# Self-trapped excitons in a model gate oxide: Stokes shift and width of the luminescence

An exciton in a gate oxide can gain energy in two ways. It can spread over many sites and lower its energy by hopping, or it can sit on one site and lower its energy by distorting the lattice there. The problems below turn this competition into three results: a stability condition, a Stokes shift and a luminescence width. At each **Predict** line, cover the text below it and commit to an answer before you read on.

**The model.** The oxide is a simple cubic lattice of sites $n$, and one exciton is present. Each site carries one local vibration with coordinate $Q_n$, momentum $P_n$, mass $M$, stiffness $K$ and angular frequency $\omega=\sqrt{K/M}$. The Hamiltonian is

$$H=\sum_n (E_0-fQ_n)\,|n\rangle\langle n|-J\sum_{\text{bonds}}\big(|n\rangle\langle m|+|m\rangle\langle n|\big)+\sum_n\Big(\frac{P_n^2}{2M}+\frac{KQ_n^2}{2}\Big).$$

Each nearest-neighbour pair $n,m$ counts as one bond, and $J>0$. The energy $E_0$ belongs to an exciton held on one site of the undistorted lattice. The constant $f$ is the force that the exciton exerts on the coordinate of its site. Without an exciton, the last sum alone remains.

Energies are counted from the undistorted lattice without an exciton. For an exciton held on one site, the frequencies are the same as without an exciton, so zero-point energies cancel between these two cases. Problems 1 to 4 treat the lattice as static and drop $P_n$. Problems 5 and 6 restore the motion for the exciton held on one site. The free edge is taken from the static lattice throughout.

## Problem 1. Where is the free edge?

Set all $Q_n=0$. Find the lowest exciton energy in the infinite lattice, and write it as $E_0-B$.

**Predict:** does the lowest state have the same sign on neighbouring sites, or alternating signs?

### Solution

With lattice constant $a$, a plane wave with amplitude proportional to $e^{i\mathbf k\cdot\mathbf r_n}$ is an eigenstate. Each site has two neighbours along each of three axes, so

$$E(\mathbf k)=E_0-2J(\cos k_xa+\cos k_ya+\cos k_za).$$

Since $J>0$, the minimum has all three cosines equal to 1. This is $\mathbf k=0$, with equal signs on all sites. Hence

$$E_{\text{free}}=E_0-B,\qquad B=6J.$$

The energy $B$ is what the exciton gains by spreading out. It is half the full width of the band, which runs from $E_0-6J$ to $E_0+6J$.

We take the photon wavevector as zero. Light then creates the exciton at $\mathbf k=0$, so the free edge is also the absorption edge. The Stokes shift will be counted from it.

## Problem 2. What does the lattice give back?

Let the exciton be on site $n$ with probability $p_n$, where $\sum_np_n=1$. Keep these probabilities fixed and let the lattice relax. How much energy is gained?

**Predict:** if the exciton is shared equally by two sites, is the gain the same as for one site, half as large, or a quarter?

### Solution

The part of the energy that depends on the coordinates is

$$\sum_n\Big(\frac{KQ_n^2}{2}-fp_nQ_n\Big).$$

Setting the derivative with respect to $Q_n$ to zero gives $Q_n=fp_n/K$. Insert this value:

$$\Delta E=-\frac12\,\frac{f^2}{K}\sum_np_n^2=-E_{LR}\sum_np_n^2,\qquad E_{LR}=\frac12\,\frac{f^2}{K}.$$

For one site the sum is 1, and the gain is the full lattice relaxation energy $E_{LR}$. For $N$ equally occupied sites the sum is $N(1/N)^2=1/N$, and the gain is $E_{LR}/N$. Two sites therefore give half.

Each of the two sites gains only a quarter of $E_{LR}$, because its displacement and the force on it are both halved. Two quarters make the half.

For the free exciton $N\to\infty$, and the gain vanishes. The free edge of Problem 1 thus keeps its place when the static lattice is allowed to relax around the equal-amplitude state.

## Problem 3. Which state wins?

Put the exciton with equal amplitudes on a cube of $m\times m\times m$ sites. Combine hopping and relaxation, and compare the energy $E_m$ with the free edge.

**Predict:** as the cube shrinks, hopping energy is lost and relaxation energy is gained. Which of the two changes first when $m$ is large?

### Solution

The cube contains $m^2(m-1)$ bonds along each axis, hence $3m^2(m-1)$ in all. Every amplitude is $m^{-3/2}$, so each bond contributes $-\frac{2J}{m^3}$. The hopping energy is

$$-\frac{2J}{m^3}\,3m^2(m-1)=-6J\Big(1-\frac1m\Big)=-B\Big(1-\frac1m\Big).$$

Problem 2 supplies the relaxation, with $N=m^3$. Together,

$$E_m=E_0-B+\frac{B}{m}-\frac{E_{LR}}{m^3}.$$

At large $m$ the loss of hopping energy, which goes as $1/m$, exceeds the gain from relaxation, which goes as $1/m^3$. The energy rises first.

The two ends of the family are the states we want to compare:

- $m\to\infty$ gives the free edge $E_0-B$;
- $m=1$ gives the self-trapped state $E_0-E_{LR}$.

The self-trapped state lies below the free edge when

$$\boxed{E_{LR}>B}$$

and its depth is $E_{LR}-B$.

Is it then also the lowest cube? For $m\ge2$,

$$E_m-E_1=E_{LR}\Big(1-\frac1{m^3}\Big)-B\Big(1-\frac1m\Big).$$

The first bracket is larger than the second, and $E_{LR}>B$, so the difference is positive. The one-site state is the lowest of the family.

**Predict:** can the two-site-wide cube lie above the free edge although the one-site state lies below it?

Subtract the edge: $E_m-E_{\text{free}}=(B-E_{LR}/m^2)/m$. This is positive for every $m\ge2$ if $E_{LR}<4B$. In the range $B<E_{LR}<4B$ the answer is yes. An exciton that contracts through these cubes must first climb above the free edge before it drops into the trap.

The one-site energy is the expectation value of the static Hamiltonian in a trial state. By the variational theorem, the lowest exciton level at the same distortion is no higher. The condition $E_{LR}>B$ therefore guarantees a distorted state below the free edge. From here on, the exciton is kept on its one site, and hopping out of that state is left out.

## Problem 4. What photon comes out?

The trapped exciton recombines while the lattice coordinate stays fixed. Find the photon energy and its Stokes shift from the free edge.

**Predict:** the trapped state has energy $E_0-E_{LR}$. Is that also the photon energy?

### Solution

Write $Q$ for the coordinate of the occupied site. The two static energy curves are

$$V_e(Q)=E_0-fQ+\frac{KQ^2}{2},\qquad V_g(Q)=\frac{KQ^2}{2},$$

with the exciton present and absent. The minimum of $V_e$ is at $Q_0=f/K$. At this point

$$V_e(Q_0)=E_0-E_{LR},\qquad V_g(Q_0)=\frac12\,\frac{f^2}{K}=E_{LR}.$$

The exciton has gone, but the lattice is still distorted. It keeps the energy $E_{LR}$, which the photon therefore lacks:

$$\boxed{E_{\text{em}}=V_e(Q_0)-V_g(Q_0)=E_0-2E_{LR}}$$

The trapped level and the photon energy differ by $E_{LR}$. A photon can be emitted in this vertical transition if $E_0>2E_{LR}$.

The Stokes shift from the free edge is

$$\boxed{\Delta_S=(E_0-B)-(E_0-2E_{LR})=2E_{LR}-B}$$

It splits into two steps:

$$\Delta_S=\underbrace{(E_{LR}-B)}_{\text{fall into the trap}}+\underbrace{E_{LR}}_{\text{distortion left behind}}.$$

The first part is lost before emission and the second after it. Since the first part is positive for a stable trap, stability can also be written as $\Delta_S>E_{LR}$.

## Problem 5. Why is the line broad?

Now let the lattice move. Find the mean and the variance of the emitted photon energy as averages over the vibrational states of the trapped exciton.

The premises are these. The vibration is in thermal equilibrium at temperature $T$ before emission. The transition dipole does not depend on $Q$. The line shape $F(\varepsilon)$ is the photon emission rate per energy interval divided by $\varepsilon^3$, with unit area, and the refractive index is constant across the band. Vibronic lines have no width of their own.

**Predict:** the photon energy at fixed $Q$ is $V_e-V_g$. Is it linear or quadratic in $Q$?

### Solution

The quadratic terms cancel, so the difference is linear: $V_e-V_g=E_0-fQ$. A spread in $Q$ becomes a proportional spread in photon energy.

To include quantum motion, let

$$H_g=\frac{P^2}{2M}+\frac{KQ^2}{2},\qquad H_e=H_g+E_0-fQ.$$

Let $H_e|v\rangle=\varepsilon_v|v\rangle$ and $H_g|u\rangle=\eta_u|u\rangle$, with thermal weights $p_v$ for the initial states. The line shape is

$$F(\varepsilon)=\sum_{v,u}p_v\,|\langle u|v\rangle|^2\,\delta(\varepsilon-\varepsilon_v+\eta_u).$$

Since the states $|u\rangle$ are complete, the first moment is

$$\langle\varepsilon\rangle=\sum_vp_v\langle v|(\varepsilon_v-H_g)|v\rangle=\sum_vp_v\langle v|(E_0-fQ)|v\rangle .$$

The last step replaced $\varepsilon_v|v\rangle$ by $H_e|v\rangle$.

**Predict:** does the same replacement work for the second moment, although $H_e$ and $H_g$ do not commute?

It does. The second moment contains $\langle v|(\varepsilon_v-H_g)^2|v\rangle$, which is the squared length of the vector $(\varepsilon_v-H_g)|v\rangle$. That vector equals $(H_e-H_g)|v\rangle=(E_0-fQ)|v\rangle$. Therefore

$$\langle\varepsilon^2\rangle=\sum_vp_v\langle v|(E_0-fQ)^2|v\rangle .$$

Introduce the displacement $X=Q-Q_0$ from the relaxed position. Completing the square gives

$$H_e=E_0-E_{LR}+\frac{P^2}{2M}+\frac{KX^2}{2}.$$

This is an oscillator centred at $X=0$, so $\langle X\rangle=0$. With $fQ_0=f^2/K=2E_{LR}$, the moments become

$$\langle\varepsilon\rangle=E_0-2E_{LR},\qquad \sigma^2=\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2=f^2\langle X^2\rangle .$$

The mean agrees with the static photon energy of Problem 4 at every temperature, as long as the model parameters stay fixed.

## Problem 6. How does the width depend on temperature?

Evaluate $\langle X^2\rangle$ and express the variance through $E_{LR}$ and $\hbar\omega$.

**Predict:** does the width go to zero as $T\to0$?

### Solution

In level $v$ the oscillator has energy $\hbar\omega(v+\tfrac12)$ above its minimum. By the virial theorem, half of it is potential energy:

$$\frac K2\langle v|X^2|v\rangle=\frac{\hbar\omega}{2}\Big(v+\frac12\Big)\quad\Rightarrow\quad\langle v|X^2|v\rangle=\frac{\hbar\omega}{K}\Big(v+\frac12\Big).$$

Let $y=\hbar\omega/k_BT$. The thermal weights are $p_v=(1-e^{-y})e^{-vy}$, and the mean level number is $1/(e^y-1)$. Hence

$$\Big\langle v+\frac12\Big\rangle=\frac1{e^y-1}+\frac12=\frac12\,\frac{e^y+1}{e^y-1}=\frac12\coth\frac y2 .$$

Insert this into $\sigma^2=f^2\langle X^2\rangle$ and use $f^2/K=2E_{LR}$:

$$\boxed{\sigma^2=E_{LR}\,\hbar\omega\,\coth\frac{\hbar\omega}{2k_BT}}$$

As $T\to0$ the hyperbolic cotangent tends to 1, and $\sigma^2\to E_{LR}\hbar\omega$. Zero-point motion keeps the line broad. For $k_BT\gg\hbar\omega$ the variance tends to $2E_{LR}k_BT$, in which the frequency has dropped out.

**Check by counting phonons.** At $T=0$ emission starts from the displaced oscillator ground state. Its overlap with level $u$ of the undisplaced oscillator gives the Poisson weights

$$|\langle u|0\rangle|^2=e^{-S}\frac{S^u}{u!},\qquad S=\frac{E_{LR}}{\hbar\omega}.$$

The corresponding photon has energy $E_0-E_{LR}-u\hbar\omega$. A Poisson distribution has mean $S$ and variance $S$.

**Predict:** what mean and variance of the photon energy follow?

The mean is $E_0-E_{LR}-S\hbar\omega=E_0-2E_{LR}$, and the variance is $S(\hbar\omega)^2=E_{LR}\hbar\omega$. Both agree with the results above. The energy left in the distorted lattice is now visible as $S$ phonons on average.

## Problem 7. Luminescence of the model gate oxide

Apply the chain to a model gate oxide with these assumed parameters: $E_0=$ 8 eV, $J=$ 0.1 eV, $E_{LR}=$ 1.5 eV and $\hbar\omega=$ 60 meV. Is the exciton self-trapped? Where does it emit, and how broad is the line at 100 K, 300 K and 500 K?

**Predict:** which of the energies $E_0$, $J$, $E_{LR}$ and $\hbar\omega$ can change the Stokes shift without changing the width?

### Solution

The hopping energy $J$ can: it enters $\Delta_S$ through $B$ and is absent from $\sigma$. The energy $E_0$ enters neither quantity.

**Stability.** The spreading energy is $B=6J=$ 0.600 eV, which is smaller than $E_{LR}$. The self-trapped state is stable against the free exciton by $E_{LR}-B=$ 0.900 eV.

Since $E_{LR}$ is also smaller than $4B$, the intermediate cubes of Problem 3 lie above the free edge. For the two-site-wide cube the excess is $B/2-E_{LR}/8=$ 0.113 eV.

**Energies.** The results of Problems 1, 3 and 4 give:

| Quantity | Formula | Value (eV) |
|---|---|---|
| Free edge | $E_0-B$ | 7.40 |
| Self-trapped level | $E_0-E_{LR}$ | 6.50 |
| Mean emission | $E_0-2E_{LR}$ | 5 |
| Stokes shift | $2E_{LR}-B$ | 2.40 |

**Width.** A Gaussian with standard deviation $\sigma$ falls to half its peak at a distance $\sigma\sqrt{2\ln2}$ from the centre. Its full width at half maximum is therefore $W=\sigma\sqrt{8\ln2}$. The table gives $\sigma$ from Problem 6 and the width $W$ of the Gaussian with the same variance.

| Temperature | $\sigma$ (eV) | $W$ (eV) |
|---|---|---|
| $T\to0$ | 0.300 | 0.706 |
| 100 K | 0.300 | 0.707 |
| 300 K | 0.331 | 0.780 |
| 500 K | 0.387 | 0.911 |

The mean emission energy is the same in all four rows, while the width grows. At $T\to0$ the lattice retains $S=E_{LR}/\hbar\omega=$ 25 phonons on average after each emission.

The standard deviation $\sigma$ stays close to its zero-point value at low temperature, then rises and approaches the high-temperature limit $\sqrt{2E_{LR}k_BT}$ from above. The plot shows $\sigma$ against temperature together with both limits, for fixed $E_{LR}=$ 1.5 eV and $\hbar\omega=$ 60 meV.

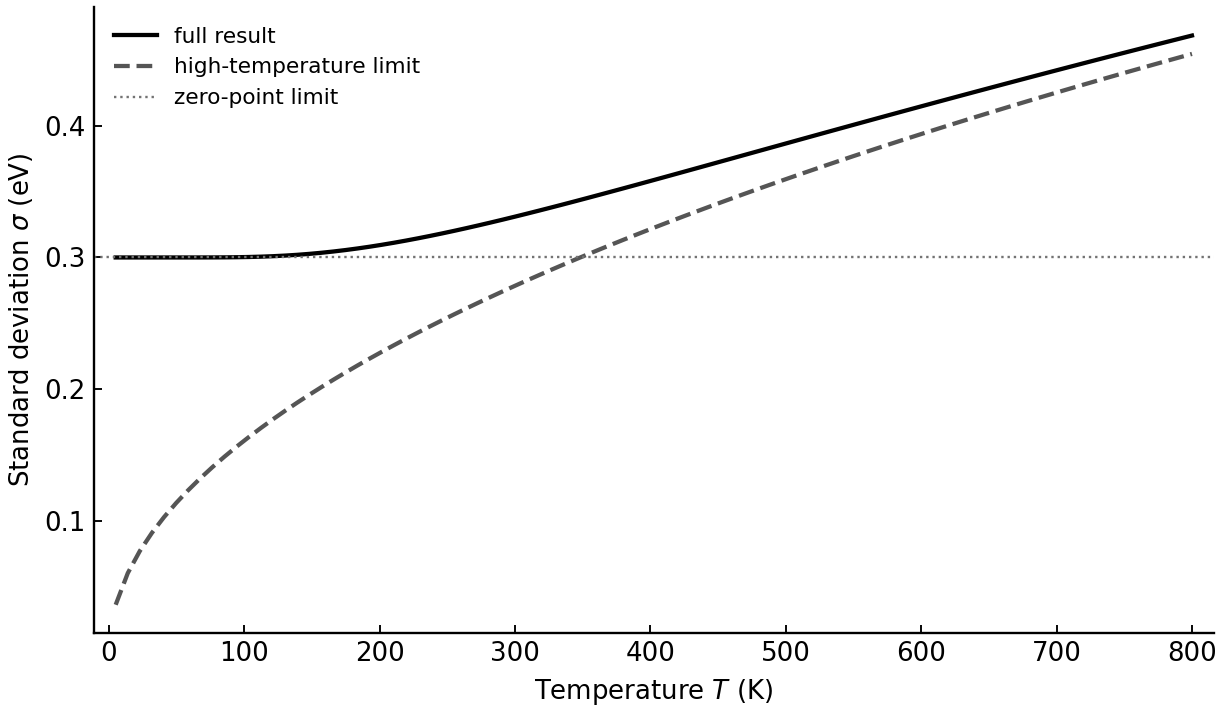

## Problem 8. Read the result backwards

A second model oxide has the same assumed phonon energy. Its given readings at 300 K are a free edge at 7.2 eV, a mean emission energy of 4.6 eV and a standard deviation of 0.35 eV. Find $E_{LR}$, $B$ and $E_0$, and test whether the trap is stable.

**Predict:** which reading should be used first?

### Solution

Start with the width, because $E_{LR}$ is its one unknown:

$$E_{LR}=\frac{\sigma^2}{\hbar\omega\coth(\hbar\omega/2k_BT)}.$$

This gives $E_{LR}=$ 1.68 eV. The Stokes shift is the difference of the two energy readings, $\Delta_S=$ 2.60 eV. Now solve $\Delta_S=2E_{LR}-B$ for the spreading energy:

$$B=2E_{LR}-\Delta_S,$$

which gives $B=$ 0.753 eV. The free edge is $E_0-B$, so $E_0=$ 7.95 eV. The self-trapped level $E_0-E_{LR}$ lies at 6.28 eV.

Since $E_{LR}>B$, the trap is stable, with a depth of 0.923 eV.

**Predict:** what error follows if the Stokes shift is read as $2E_{LR}$?

The relaxation energy would come out as $\Delta_S/2=$ 1.30 eV, which is too small by $B/2$. The Stokes shift alone fixes the combination $2E_{LR}-B$. The width supplies the second equation, and together they separate the energy gained by distortion from the energy gained by spreading.